# Vineyard rate for a Cu adatom on Cu(100): limits, scaling and crossovers

**Problem.** A Cu adatom on Cu(100) leaves its fourfold hollow by a hop over a bridge site or by exchange with a surface atom. Derive the harmonic rate per saddle, find its limits in every dimensionless parameter with the leading corrections, and evaluate the crossovers.

**Conventions.** $N$ atoms move in the field of clamped deeper layers, so no frequency vanishes. $\nu_i$ ($i=1,\dots,3N$) are the frequencies at the minimum, $\nu'_j$ ($j=1,\dots,3N-1$) the real ones at the saddle, and $i\nu_\ddagger$ is the imaginary one. $E_m$ is the potential energy of the saddle above the minimum, without zero-point energy. Also $\beta=1/kT$, $x=h\nu/kT$, and $w$ is the rate through one saddle. The basin is in thermal equilibrium and no trajectory recrosses the saddle hyperplane.

**Model data.** Both mechanisms start from the same minimum. All modes not listed are assumed equal at minimum and saddle, so they cancel. The listed frequencies are assumed:

| Point | Frequencies (THz) |
|---|---|
| minimum, adatom modes | 3.5, 3.5, 5.0 |
| minimum, surface-atom modes | 5.0, 5.5, 6.0 |
| hop saddle | 4.0, 5.5, and the three surface-atom values unchanged |
| exchange saddle | 2.5, 3.0, 3.5, 4.5, 5.0 |

The assumed $\nu_\ddagger$ are 2.5 THz (hop) and 2.0 THz (exchange). The assumed barriers are $E_h=$ 0.50 eV and $E_x=$ 0.60 eV. All rates and crossovers below are therefore the model's.

## (a) Dimensional analysis — 3 marks

The quantities $w,E_m,kT,h,\nu_i,\nu'_j,\nu_\ddagger$ contain two independent dimensions, energy and time. With $kT$ and $\nu_1$ as units,

$$\frac{w}{\nu_1}=\Phi\!\left(\frac{E_m}{kT},\ \frac{h\nu_1}{kT},\ \frac{\nu_i}{\nu_1},\ \frac{\nu'_j}{\nu_1},\ \frac{\nu_\ddagger}{\nu_1}\right).$$

Classical mechanics contains no $h$, so the second argument then drops out. The remaining task is to find $\Phi$.

## (b) Classical rate — 5 marks

In mass-weighted normal coordinates, with $\omega=2\pi\nu$, the potential is $\tfrac12\sum\omega_i^2Q_i^2$ near the minimum. On the saddle hyperplane it is $E_m+\tfrac12\sum\omega_j'^2Q_j'^2$. The rate is the one-way flux divided by the basin population. All momenta but the one normal to the hyperplane cancel:

$$w=\frac{\int_0^\infty p\,e^{-\beta p^2/2}dp}{\int_{-\infty}^{\infty}e^{-\beta p^2/2}dp}\;
\frac{\prod_{j}\sqrt{2\pi/\beta\omega_j'^2}}{\prod_{i}\sqrt{2\pi/\beta\omega_i^2}}\;e^{-\beta E_m}.$$

The first fraction is $(2\pi\beta)^{-1/2}$. The second is $(\beta/2\pi)^{1/2}\prod\omega_i/\prod\omega'_j$. Their product is $(2\pi)^{-1}\prod\omega_i/\prod\omega'_j$, and hence

$$\boxed{w=\nu^*e^{-E_m/kT},\qquad \nu^*=\frac{\prod_{i=1}^{3N}\nu_i}{\prod_{j=1}^{3N-1}\nu'_j}}$$

**Entropy.** Writing $w=\nu_0e^{S_m/k}e^{-E_m/kT}$ gives $S_m=k\ln(\nu^*/\nu_0)$. Replacing $\nu_0$ by $\lambda\nu_0$ changes $S_m$ by $-k\ln\lambda$ and leaves $w$ unchanged. The reference chosen here is $\nu_0=k\theta_D/h$, with the compiled Debye temperature of bulk Cu, 343 K (Wikipedia). This gives $\nu_0=$ 7.15 THz.

| At 300 K | hop | exchange |
|---|---|---|
| $\nu^*$ (THz) | 2.78 | 17.1 |
| $S_m/k$ | −0.943 | 0.873 |
| classical $w$ (s⁻¹) | 1.11 × 10⁴ | 1420 |

**Scaling.**

- Multiplying all masses by $\lambda$ multiplies every frequency by $\lambda^{-1/2}$. One more frequency stands above than below, so $w\propto\lambda^{-1/2}$.
- Multiplying the potential by $\mu$ at fixed $T$ gives $\nu^*\to\mu^{1/2}\nu^*$ and $E_m\to\mu E_m$.
- For a change of a single mass, let $A_0$ and $A_s$ be the force-constant matrices at minimum and saddle. The mass determinants cancel in the ratio, so $\nu^*=\nu_\ddagger\sqrt{\det A_0/|\det A_s|}$. An isotope acts on the classical rate through $\nu_\ddagger$ alone.

## (c) Barrier over temperature — 4 marks

The harmonic integrals of (b) give a prefactor $\nu^*$ that contains no correction in $kT/E_m$. To obtain one from an anharmonic potential, take $V=\tfrac12E_m[1-\cos(2\pi s/d)]$ along the jump, an assumed form, with transverse modes independent of $s$. Let $m$ be the mass and $g=E_m/2kT$. The one-way crossing frequency is

$$w=\frac1d\sqrt{\frac{kT}{2\pi m}}\;\frac{e^{-g}}{I_0(g)},$$

because $\int_{-d/2}^{d/2}e^{-V/kT}ds=d\,e^{-g}I_0(g)$.

- **High barrier.** $I_0(g)\simeq e^{g}(2\pi g)^{-1/2}(1+1/8g)$ and $\nu=d^{-1}\sqrt{E_m/2m}$ give
$$w\simeq\nu e^{-E_m/kT}\left(1-\frac{kT}{4E_m}\right).$$
- **Low barrier.** $e^{-g}/I_0(g)\simeq1-g$ gives
$$w\simeq\frac1d\sqrt{\frac{kT}{2\pi m}}\left(1-\frac{E_m}{2kT}\right).$$

Define the crossover as the point where the two leading relative corrections have equal size. Then $E_m/kT=1/\sqrt2$. For the hop barrier at 300 K, $E_h/kT=$ 19.3, which lies on the high-barrier side, and the correction $kT/4E_h$ is 0.0129.

## (d) Quantised real modes — 5 marks

A harmonic mode has the partition function $\sum_n e^{-(n+1/2)x}=1/[2\sinh(x/2)]$. For unit transmission above the barrier and none below, the flux factor is $h^{-1}\int_0^\infty e^{-\beta\varepsilon}d\varepsilon=kT/h$. Therefore

$$w_q=\frac{kT}{h}\,\frac{\prod_i2\sinh(h\nu_i/2kT)}{\prod_j2\sinh(h\nu'_j/2kT)}\,e^{-E_m/kT}.$$

This is the classical formula with each $\nu$ replaced by $(kT/h)\,2\sinh(h\nu/2kT)$.

**High temperature.** From $\ln[2\sinh(x/2)/x]=x^2/24+O(x^4)$,

$$\ln\frac{w_q}{w}=\frac{1}{24}\left(\frac{h}{kT}\right)^2\Big(\sum_i\nu_i^2-\sum_j\nu_j'^2\Big)+O(T^{-4}).$$

**Low temperature.** From $2\sinh(x/2)=e^{x/2}(1-e^{-x})$,

$$w_q\simeq\frac{kT}{h}\,e^{-(E_m+\Delta Z)/kT}\left[1+(n'-n_0)e^{-h\nu_l/kT}\right],\qquad \Delta Z=\frac h2\Big(\sum_j\nu'_j-\sum_i\nu_i\Big).$$

Here $\nu_l$ is the lowest frequency that does not cancel. It occurs $n_0$ times at the minimum and $n'$ times at the saddle. The hop has $n_0=2$, $n'=0$, and the exchange has $n_0=0$, $n'=1$. The prefactor $kT/h$ contains no mass; the masses remain in $\Delta Z\propto\lambda^{-1/2}$ and in the bracket. The model gives $\Delta Z=$ −5.17 meV for the hop and −20.7 meV for the exchange.

**A single saddle mode.** Its factor in $w_q$ is $1/[2\sinh(x'/2)]$. A soft mode gives $(1/x')(1-x'^2/24)$, a power law. A stiff mode gives $e^{-x'/2}(1+e^{-x'})$, an exponential.

**Crossover.** The two leading corrections are equal in size when $x^2/24=e^{-x}$. Since $x^2e^x$ increases for $x>0$, there is one positive root, $x_c=$ 1.90, and $T_c(\nu)=h\nu/(kx_c)$. The listed frequencies span $T_c$ from 63.2 K to 152 K. At 300 K every listed mode is on the classical side, and at 50 K every one is on the quantum side.

## (e) Tunnelling through the parabolic saddle — 4 marks

Replace the step in transmission by that of a parabolic barrier, $P(\varepsilon)=[1+e^{-2\pi\varepsilon/h\nu_\ddagger}]^{-1}$, with the energy integral extended to $-\infty$. Then $w_q$ is multiplied by

$$\kappa=\beta\int_{-\infty}^{\infty}\!P(\varepsilon)e^{-\beta\varepsilon}d\varepsilon=\frac{x_\ddagger/2}{\sin(x_\ddagger/2)},\qquad x_\ddagger=\frac{h\nu_\ddagger}{kT}<2\pi .$$

The integral diverges at $T_0=h\nu_\ddagger/2\pi k$, which is 19.1 K for the hop and 15.3 K for the exchange.

- **$T\gg T_0$:** $\kappa\simeq1+x_\ddagger^2/24$.
- **$T\to T_0^+$:** $\kappa\simeq\dfrac{T_0}{T-T_0}\left[1+\dfrac{\pi^2}{6}\left(1-\dfrac{T_0}{T}\right)^2\right]$.

Since $x_\ddagger^2/24=(\pi^2/6)(T_0/T)^2$, the corrections are equal at $T=2T_0$.

Adding the tunnelling term to the high-temperature result of (d) gives

$$\ln\frac{\kappa w_q}{w}\simeq\frac{1}{24}\left(\frac{h}{kT}\right)^2G,\qquad G=\sum_i\nu_i^2-\sum_j\nu_j'^2+\nu_\ddagger^2 .$$

$4\pi^2G$ is the trace of the mass-weighted force-constant matrix at the minimum minus that at the saddle, so this correction needs no diagonalisation.

| $T$ (K) | hop $w_q/w$ | hop $\kappa$ | exchange $w_q/w$ | exchange $\kappa$ |
|---|---|---|---|---|
| 300 | 1.004 | 1.007 | 1.075 | 1.004 |
| 100 | 1.036 | 1.063 | 1.845 | 1.039 |
| 50 | 1.179 | 1.287 | 8.289 | 1.172 |

## (f) Hop against exchange — 4 marks

Let $\Delta E=E_x-E_h>0$ and $\rho=\nu_x^*/\nu_h^*>1$. Classically $r=w_x/w_h=\rho e^{-\Delta E/kT}$. Each mechanism has four equivalent directions, so the exchange share of all jumps is $f=r/(1+r)$.

- **$kT\ll\Delta E$:** $f\simeq r(1-r)$; hops dominate.
- **$\Delta E\ll kT\ll E_h$:** $f\simeq\dfrac{\rho}{1+\rho}\left[1-\dfrac{\Delta E}{(1+\rho)kT}\right]$; the prefactors decide.

The rates are equal at

$$T_w=\frac{\Delta E}{k\ln\rho}.$$

For diffusion, a hop displaces the adatom by the surface spacing $d$ and an exchange by $\sqrt2\,d$. With uncorrelated jumps $D=\tfrac14\sum w\ell^2$, so $D_x/D_h=2r$. The contributions to $D$ are equal at the lower temperature

$$T_D=\frac{\Delta E}{k\ln(2\rho)}.$$

The model gives $T_w=$ 639 K and $T_D=$ 463 K. At 300 K, $r=$ 0.128 and $D_x/D_h=$ 0.257, so hops carry the larger part of both the jumps and the diffusion.

Temperature is varied in the plot of the classical ratios $w_x/w_h$ and $D_x/D_h$, with the model's frequencies and the barriers $E_h=$ 0.50 eV and $E_x=$ 0.60 eV held fixed. Both ratios rise with $T$, and $D_x/D_h$ reaches 1 at $T_D=$ 463 K, well before $w_x/w_h$ does so at $T_w=$ 639 K. Between these two temperatures hops are still the more frequent jumps, but exchange contributes more to the diffusion.

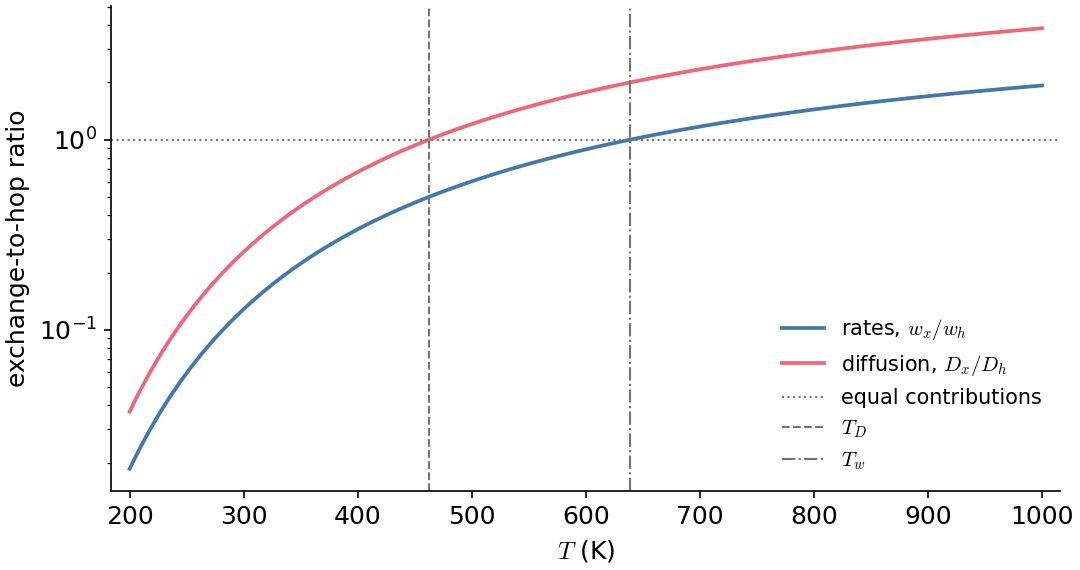

**Quantum shift of $T_w$.** Including (e), equality requires $\ln\rho-\Delta E/kT+C/T^2=0$, with $C=(h/k)^2(G_x-G_h)/24$. Setting $T=T_w+\delta T$ and keeping first order in $C$,

$$\delta T=-\frac{kC}{\Delta E}.$$

The shift does not depend on $\rho$ at given $C$. Its value is −5.17 K.

## Summary of crossovers

| Parameter | Crossover | Below it | Above it |
|---|---|---|---|
| $E_m/kT$ (cosine potential) | $1/\sqrt2$ | free crossing, $w\propto T^{1/2}$ | $\nu^*e^{-E_m/kT}$ |
| $h\nu/kT$, each real mode | 1.90 | classical factor $\nu$ | zero-point factor $(kT/h)e^{h\nu/2kT}$ |
| $T/T_0$, for $T>T_0$ | 2 | $\kappa\simeq T_0/(T-T_0)$ | $\kappa\simeq1+x_\ddagger^2/24$ |
| $T/T_w$ | 1 | hop faster | exchange faster |